Self-heating of a rectangular channel on a thick substrate

PROBLEM

A low-temperature polysilicon (LTPS) thin-film transistor on glass has a channel of width W = 100 μm and length L = 5 μm and dissipates P = 10 mW. Far from the device the glass is at T₀ = 300 K.

Use the following model. The glass fills the half-space z > 0 and has an assumed thermal conductivity k = 1 W/(m·K), isotropic and independent of temperature. The channel is a sheet of zero thickness in the plane z = 0. It has the temperature of the glass directly beneath it and releases its power uniformly over its area. The rest of the surface is adiabatic, and the whole of P enters the glass, none leaving through contacts, gate or air. All results are those of this model.

(a) Find the steady temperature rise at the centre of the channel and the corresponding thermal resistance.

(b) Find the limiting form for W ≫ L and its error for this device.

(c) Find the rise at the midpoints of the edges, at the corners and averaged over the channel.

(d) Replace the half-space by a plate of assumed thickness H = 500 μm whose back is held at T₀. By how much does the central rise fall?

(e) For the half-space, with an assumed heat capacity per volume C = 2 × 10⁶ J/(m³·K), find a time after switch-on that brings the central rise to within a fraction ε = 1 % of its steady value.

(f) Let the threshold voltage drift at a local rate proportional to exp(−Eₐ/(k_B T)), with a constant prefactor and an assumed activation energy Eₐ = 0.5 eV; k_B is Boltzmann's constant. By what factor does self-heating speed up the drift at the centre and at the midpoints of the short edges?

SOLUTION

1. Where the power enters the equations

Put the origin at the centre of the channel, with x along L and y along W, and let θ = T − T₀. By Fourier's law the heat flux is −k∇θ. The glass contains no sources and k is constant, so in the steady state ∇²θ = 0. The power enters through the boundary condition at z = 0:

−k ∂θ/∂z = q on the channel, ∂θ/∂z = 0 outside it,   (1)

where q = P/(WL) = 2.00 × 10⁷ W/m². In addition θ → 0 far from the channel.

These conditions fix θ. The difference of two solutions has no flux through the surface, so its mirror continuation to z < 0 is harmonic in all space. It vanishes at infinity, and by the maximum principle it is zero.

2. Why the point source carries 2π

Let a power p enter at one point of the surface. The function A/r, with r the distance from that point, is harmonic for r > 0. Its flux kA/r² is radial, so none crosses the surface away from the source. The power passes through a hemisphere of area 2πr², which gives p = 2πkA and

θ = p/(2πkr).   (2)

This is twice the rise in an unbounded solid, where the same power would spread over a full sphere of area 4πr².

The problem is linear. Each element dx′dy′ of the channel is a point source of power q dx′dy′, and the fields add:

θ(x, y, z) = [q/(2πk)] ∬ dx′dy′/√[(x − x′)² + (y − y′)² + z²],   (3)

with |x′| ≤ L/2 and |y′| ≤ W/2.

3. Why the singularity does no harm

For an observation point at a corner of a rectangle with sides a and b, the integral in (3) is

J(a, b) = ∬ du dv/√(u² + v²), 0 ≤ u ≤ a, 0 ≤ v ≤ b.

In polar coordinates ρ, φ about that corner the area element is ρ dρ dφ, and its factor ρ cancels the 1/ρ of the integrand. What remains is the integral over φ of the distance to the boundary.

Cut the rectangle along its diagonal, at the angle φ₀ with tan φ₀ = b/a. In the triangle that ends on the side u = a, the distance to the boundary is a/cos φ. Its integral from 0 to φ₀ is

a ln(tan φ₀ + 1/cos φ₀) = a ln[b/a + √(1 + b²/a²)] = a asinh(b/a).

The other triangle gives the same with a and b exchanged. Hence

J(a, b) = a asinh(b/a) + b asinh(a/b).   (4)

J is a length, is symmetric in its arguments, and halves when both sides are halved.

4. The centre is a corner of four rectangles: part (a)

Four rectangles with sides L/2 and W/2 meet at the centre. The integral in (3) is therefore 4J(L/2, W/2) = 2J(L, W), and the central rise is

θ_c = [P/(πkWL)] [L asinh(W/L) + W asinh(L/W)].   (5)

Equation (5) holds at any aspect ratio for a steady, uniform source on a half-space of constant k with an otherwise adiabatic surface. With the data,

L asinh(W/L) = 18.45 μm,
W asinh(L/W) = 4.998 μm,
P/(πkWL) = 6.366 K/μm,

θ_c = 6.366 K/μm × 23.45 μm = 149.3 K.

The centre is at T_c = 449.3 K. The thermal resistance referred to the centre is θ_c/P = 14.9 K/mW.

5. Why the centre is the hottest point

Differentiate (3) with respect to x. The integrand depends on x − x′, so the x′ integration returns its values at the two ends:

∂θ/∂x = [q/(2πk)] ∫ (1/r₁ − 1/r₂) dy′.

Here r₁ and r₂ are the distances from the observation point to (−L/2, y′, 0) and (L/2, y′, 0). For x > 0 we have r₁ > r₂, so the derivative is negative. Since θ is even in x, it falls with |x|, and by the same argument with |y|. The integrand of (3) also falls with z. Thus θ_c is the maximum of the whole field.

6. Where the logarithm and the 1 come from: part (b)

With s = L/W, equation (5) becomes

θ_c = [P/(πkW)] [asinh(1/s) + (asinh s)/s].

For small s the two terms expand as

asinh(1/s) = ln(2/s) + ln[(1 + √(1 + s²))/2] = ln(2/s) + s²/4 + O(s⁴),
(asinh s)/s = 1 − s²/6 + O(s⁴).

The first belongs to the triangles that join the centre to the long edges, the second to those that join it to the short edges. Their sum is ln(2/s) + 1 + s²/12 + O(s⁴), so for W ≫ L

θ_c ≈ [P/(πkW)] [ln(2W/L) + 1].   (6)

Here P/(πkW) = 31.83 K and the bracket is 4.689, which gives 149.3 K. The value from (5) exceeds this by 0.0066 K, in agreement with the leading correction [P/(πkW)] s²/12 = 0.0066 K.

7. Why power density does not fix the temperature

Halving L at fixed P and W doubles q, yet by (6) it adds just [P/(πkW)] ln 2 = 22.1 K. Doubling W at fixed L and fixed P/W leaves q unchanged and adds the same amount. The rise thus grows without bound as W → ∞ at fixed P/W: an infinitely wide channel on a half-space has no finite steady rise.

Shape matters at fixed area too. For a square of side √(WL) = 22.4 μm with the same P and q, equation (5) gives 2P asinh(1)/(πk√(WL)) = 250.9 K, which is larger than the rise of the wide channel.

8. The edges need no new integral: part (c)

The midpoint of a long edge, where the channel meets source or drain, is a corner of two rectangles with sides L and W/2. The midpoint of a short edge is a corner of two with sides L/2 and W. A corner of the channel is a corner of one with sides L and W. Equations (3) and (4) give

θ_long = [P/(πkWL)] J(L, W/2) = 127.2 K,
θ_short = [P/(πkWL)] J(L/2, W) = 85.7 K,
θ_corner = [P/(2πkWL)] J(L, W) = 74.6 K.

Comparison with (5) shows that θ_corner = θ_c/2 at any aspect ratio.

Splitting the channel into rectangles with a common corner gives the rise at any point of the surface, if rectangles that lie outside the channel are subtracted. The figure shows the result along the width, on the lines x = 0 and x = L/2, for W = 100 μm, L = 5 μm, P = 10 mW and k = 1 W/(m·K). From y = 0 to the short edge the rise falls from 149.3 K to 85.7 K on the centre line and from 127.2 K to 74.6 K on the long edge, slowly at first and steeply within a few channel lengths of the end.

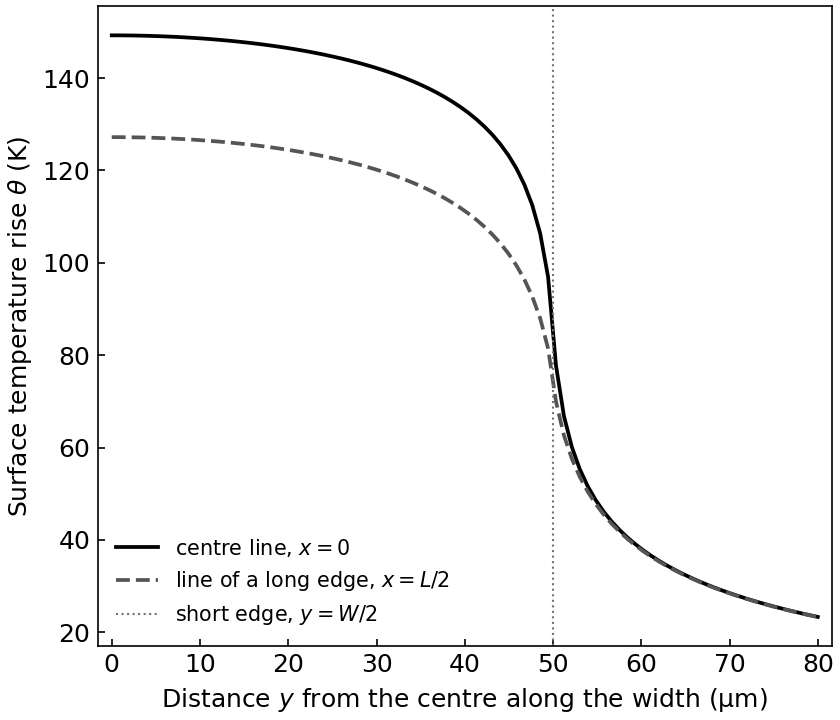

9. The mean is a different thermal resistance

Averaging (3) over the channel gives an integral over pairs of points. Pairs separated by u in x and by v in y occur with the weight (L − u)(W − v), and the signs of the two separations supply a factor 4:

θ_mean = [2P/(πkW²L²)] ∬ (L − u)(W − v) du dv/ρ,

where ρ = √(u² + v²), 0 ≤ u ≤ L and 0 ≤ v ≤ W. With the diagonal D = √(L² + W²), the integrals needed besides J are

∬ u du dv/ρ = [WD + L² asinh(W/L) − W²]/2,
∬ v du dv/ρ = [LD + W² asinh(L/W) − L²]/2,
∬ uv du dv/ρ = (D³ − L³ − W³)/3.

Multiply these by −W, −L and 1 respectively and add LW J(L, W). The total is LW J(L, W)/2 − (D³ − L³ − W³)/6, so

θ_mean = θ_c − P(D³ − L³ − W³)/(3πkW²L²) = 133.9 K.   (7)

The thermal resistance referred to the mean is 13.4 K/mW. For W ≫ L the difference D³ − L³ − W³ approaches 3WL²/2, so the mean obeys (6) with 1/2 in place of the 1.

10. What "thick" means: part (d)

For the plate, replace each surface source p by a row of sources (−1)ⁿp at z = 2nH, with n running over all integers and each source having the field (2). The sum is even in z, so the top surface stays adiabatic away from the source. It is odd about z = H, so θ = 0 on the back.

The term n = 0 is the half-space solution. The terms n and −n are equal at z = 0, and together these pairs lower the central rise by

δ = [P/(πk)] ⟨ Σ (−1)ⁿ⁺¹/√(ρ² + 4n²H²) ⟩, n = 1, 2, …,

where ρ is now the distance of a source element from the centre and ⟨ ⟩ is the average over the channel. Setting ρ = 0 and using Σ (−1)ⁿ⁺¹/n = ln 2 gives

δ ≈ P ln 2/(2πkH) = 2.21 K.   (8)

To bound the error of this step, write w = 2nH and w′ = √(w² + ρ²). Each term has been changed in magnitude by

1/w − 1/w′ = ρ²/[ww′(w + w′)].

This is positive, decreases with n and does not exceed ρ²/(2w³). The alternating sum of the changes therefore lies between zero and ρ²/(16H³). Since ⟨ρ²⟩ = D²/12, equation (8) overestimates δ by at most PD²/(192πkH³) = 0.0013 K.

The plate thus lowers θ_c by 1.5 %. For H ≫ W ≫ L, equations (6) and (8) give this fraction as (W/H) ln 2/[2(ln(2W/L) + 1)]. The thickness has to be compared with the long side W, while L enters through the logarithm.

11. What "steady" means: part (e)

Before the steady state is reached, θ obeys ∂θ/∂t = κ∇²θ, with κ = k/C = 5.00 × 10⁻⁷ m²/s. A point source switched on at t = 0 gives

θ = [p/(2πkr)] erfc[r/(2√(κt))].

This function solves the diffusion equation, vanishes as t → 0 for r > 0, and approaches (2) as r → 0, so it carries the power p. It falls short of (2) by p erf[r/(2√(κt))]/(2πkr). Because erf ξ ≤ 2ξ/√π for ξ ≥ 0, the shortfall is at most p/(2πk√(πκt)), whatever the value of r. Summing over the channel gives

θ_c − θ(0, 0, 0, t) ≤ P/(2πk√(πκt)).   (9)

The ratio of the two sides tends to 1 when √(κt) ≫ D, so the last part of the rise is approached as 1/√t. The right side of (9) equals εθ_c at

t = [P/(2πkεθ_c)]²/(πκ) = 0.72 s.

From this time on, the central rise is within 1 % of the value (5).

12. What the rise does to the drift: part (f)

At a point with steady rise θ, the assumed rate law gives a drift faster than that at T₀ by the factor

exp{(Eₐ/k_B)[1/T₀ − 1/(T₀ + θ)]},

with Eₐ/k_B = 5802 K. At the centre, where the temperature is 449.3 K, the factor is 620. At the midpoints of the short edges, where it is 385.7 K, the factor is 73. In this model the threshold voltage therefore drifts 8.4 times as fast at the centre as at the two ends of the width, although the power is released uniformly.